## Two parameters from the muonium hyperfine splitting

**Problem.** A model calculation of ground-state muonium yields two frequencies, made up for this exercise and rounded as data are:

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Fermi frequency $\nu_F$ (both $g$ factors equal to 2) | 4453.839 MHz | 0.002 MHz |
| Shift $\Delta\nu$ from the electron's anomalous moment | 5164.84 kHz | 0.02 kHz |

The errors are independent and include rounding. Infer the fine-structure constant $\alpha$ and the mass ratio $M=m_\mu/m_e$, with uncertainties. The model keeps the contact interaction, and $a_e=(g_e-2)/2$ through two loops with electron loops alone. The Rydberg energy $\mathrm{Ry}$ is held fixed, and $M>2$.

**Solution**

**1. Model.** With $r=1/M$ and $|\psi(0)|^2=1/[\pi a_0^3(1+r)^3]$, the contact interaction gives

$$h\nu_F=\frac{8\mu_0\mu_B^2r}{3\pi a_0^3(1+r)^3}=\frac{16}{3}\alpha^2\,\mathrm{Ry}\,\frac{r}{(1+r)^3}.$$

The splitting is proportional to $g_e/2=1+a_e$. Hence, with $x=\alpha/\pi$,

$$\delta\equiv\frac{\Delta\nu}{\nu_F}=a_e=\frac{x}{2}+Ax^2,\qquad A=P+B.$$

The Petermann–Sommerfield result for the graphs without a closed loop is

$$P=-\frac{31}{16}+\frac{5\pi^2}{12}-\frac{\pi^2}{2}\ln2+\frac34\zeta(3).$$

The one-loop coefficient is $\int_0^1(1-w)\,dw=\frac12$. Inserting the on-shell renormalised electron bubble at spacelike momentum $Q^2=m_e^2w^2/(1-w)$ gives

$$B=2\int_0^1\!dw\,(1-w)\int_0^1\!dz\,z(1-z)\ln\!\left[1+\frac{z(1-z)w^2}{1-w}\right]=\frac{119}{36}-\frac{\pi^2}{3}.$$

The sum is

$$A=\frac{197}{144}+\frac{\pi^2}{12}-\frac{\pi^2}{2}\ln2+\frac34\zeta(3)=−0.328478966.$$

**2. Inversion.** The data give $\delta=$ 0.001159638. The root that vanishes with $\delta$ is

$$x=\frac{2\delta}{\frac12+\sqrt{\frac14+4\delta A}},$$

so $\alpha^{-1}=1/(\pi x)=$ 137.0360. Next,

$$K\equiv\frac{3}{16}\,\frac{h\nu_F}{\alpha^2\,\mathrm{Ry}}=\frac{r}{(1+r)^3}.$$

The right side increases for $0<r<\frac12$, so $M>2$ selects one root: $M=$ 206.7684.

**3. Error propagation.** Differentiating $\delta(x)$ gives

$$\frac{d\alpha}{\alpha}=\kappa\left(\frac{d\Delta\nu}{\Delta\nu}-\frac{d\nu_F}{\nu_F}\right),\qquad \kappa=\frac{1+2Ax}{1+4Ax}.$$

From $d\ln K=d\ln\nu_F-2\,d\ln\alpha$ and $d\ln K=\frac{1-2r}{1+r}\,d\ln r$ it follows that

$$\frac{dM}{M}=\lambda\left[2\kappa\frac{d\Delta\nu}{\Delta\nu}-(1+2\kappa)\frac{d\nu_F}{\nu_F}\right],\qquad \lambda=\frac{1+r}{1-2r}.$$

Let $\epsilon_\Delta$ and $\epsilon_F$ be the relative standard uncertainties of $\Delta\nu$ and $\nu_F$. To first order, independence gives

$$\frac{u(\alpha)}{\alpha}=\kappa\sqrt{\epsilon_\Delta^2+\epsilon_F^2},\qquad
\frac{u(M)}{M}=\lambda\sqrt{4\kappa^2\epsilon_\Delta^2+(1+2\kappa)^2\epsilon_F^2}.$$

Thus $u(\alpha^{-1})=$ 5.4 × 10⁻⁴ and $u(M)=$ 0.0017. The errors of $\alpha$ and $M$ are positively correlated, because each datum moves both parameters in the same direction.

**4. Role of the two-loop terms.** Setting $A=0$ would lower the inferred $\alpha$ by 391 standard uncertainties. Keeping $P$ but dropping $B$ would raise it by 18.7 standard uncertainties. Within this model, the inversion therefore needs both parts of $A$.

The relative uncertainty of $\alpha$ is compared with the sizes of the two relative shifts as $u(\Delta\nu)$ varies, with $\nu_F$, $\Delta\nu$ and $u(\nu_F)=$ 0.002 MHz held fixed. At the given $u(\Delta\nu)=$ 0.02 kHz the uncertainty lies well below both shifts. It would equal the shift from dropping $B$ only at $u(\Delta\nu)=$ 0.38 kHz, and the shift from setting $A=0$ at 7.9 kHz.

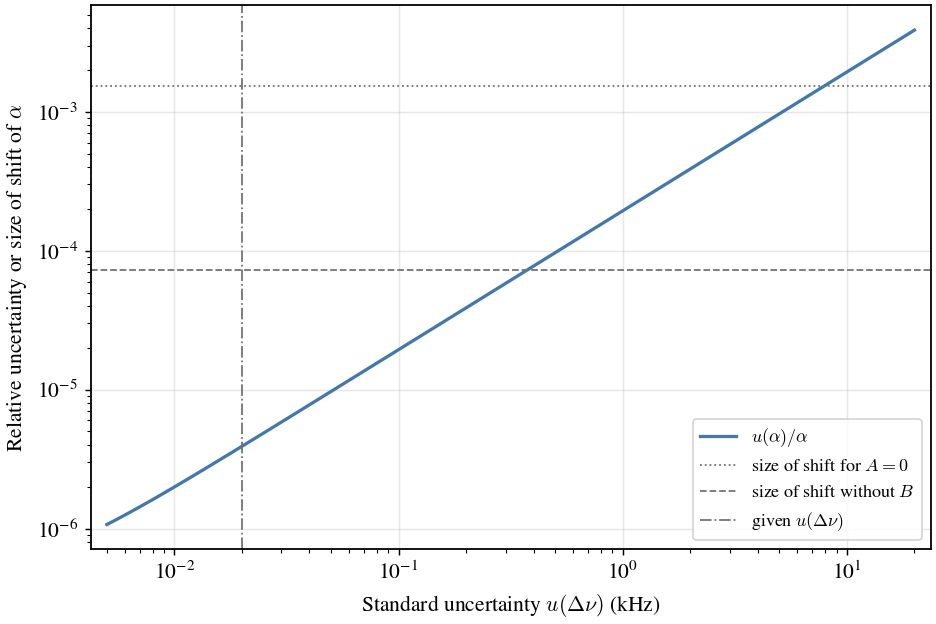

**Answer:** $\alpha^{-1}=$ 137.0360 ± 0.0005 and $m_\mu/m_e=$ 206.7684 ± 0.0017.